Two students are comparing three model chains, each with one electron per atom. The atoms shift alternately by $+u$ and $-u$, so long and short bonds differ by $4u$. Electron hopping weakens by $\alpha$ per ångström of stretch, and springs of stiffness $K$ resist the shift. All points are calculated, for non-interacting electrons and static atoms at zero temperature; the axes of (d) name the experiments that would give each quantity.

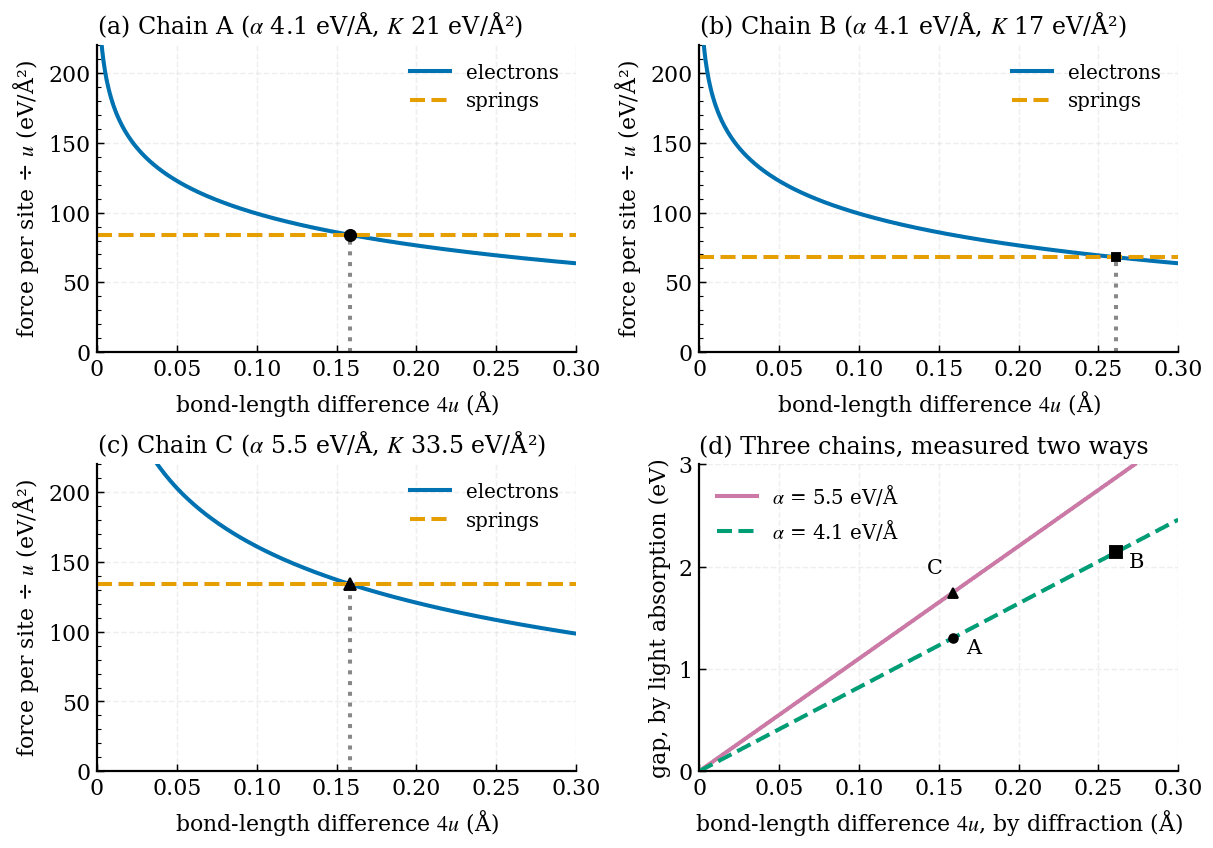

**Leila:** Panel (d) says the second experiment is redundant. The gap exists because the bonds alternate, so once diffraction has given me $4u$, I know the gap.

**Mateo:** I say it shows two independent pieces of information. Look at A and C: one stands directly above the other.

**Leila:** Same bond-length difference, different gaps. Then diffraction can't tell those two chains apart, and light can. I give up "redundant". But C also has stiffer springs than A. Perhaps the extra gap comes from $K$.

**Mateo:** Compare A with B. Only $K$ changes there.

**Leila:** And both sit on the dashed line through the origin. So softer springs move a chain along the line, but don't tilt it.

**Mateo:** The hoppings on short and long bonds are $t_0 \pm 2\alpha u$, where $t_0$ is the hopping of the uniform chain. The gap is twice their difference:

$$E_\text{gap} = 8\alpha u = 2\alpha\,(4u).$$

Both $t_0$ and $K$ have dropped out. Stiffness helps to decide how far the atoms move; after that, the gap depends only on $\alpha$ and the distance moved.

**Leila:** So gap divided by bond-length difference is $2\alpha$. For B I read about 2.1 eV and 0.26 Å. That gives 8.1 eV/Å, so $\alpha \approx 4.0$ eV/Å, which agrees with the label within my reading error. Can I get the stiffness too?

**Mateo:** Yes, but now you need $t_0$, which is 2.5 eV in all three chains. With $\alpha$ known, you can draw the blue curve in (b). The elastic energy per site is $2Ku^2$, so the spring force divided by $u$ is $4K$. At equilibrium the electrons pull equally hard.

**Leila:** Then I go up from the diffraction value to the blue curve, read the height and divide by four. That matches the $K$ above the panel. So diffraction locates the balance, and the gap tells me which blue curve to use.

**Mateo:** That's also how A and C can share a bond-length difference: in (a) and (c) the crossings lie at the same distance but at different heights. A stronger pull is balanced by a stiffer spring.

**Leila:** And in a real chain, if electron repulsion added to the gap?

**Mateo:** Then the simple ratio would count that part as coupling too, and your $\alpha$ would come out too large.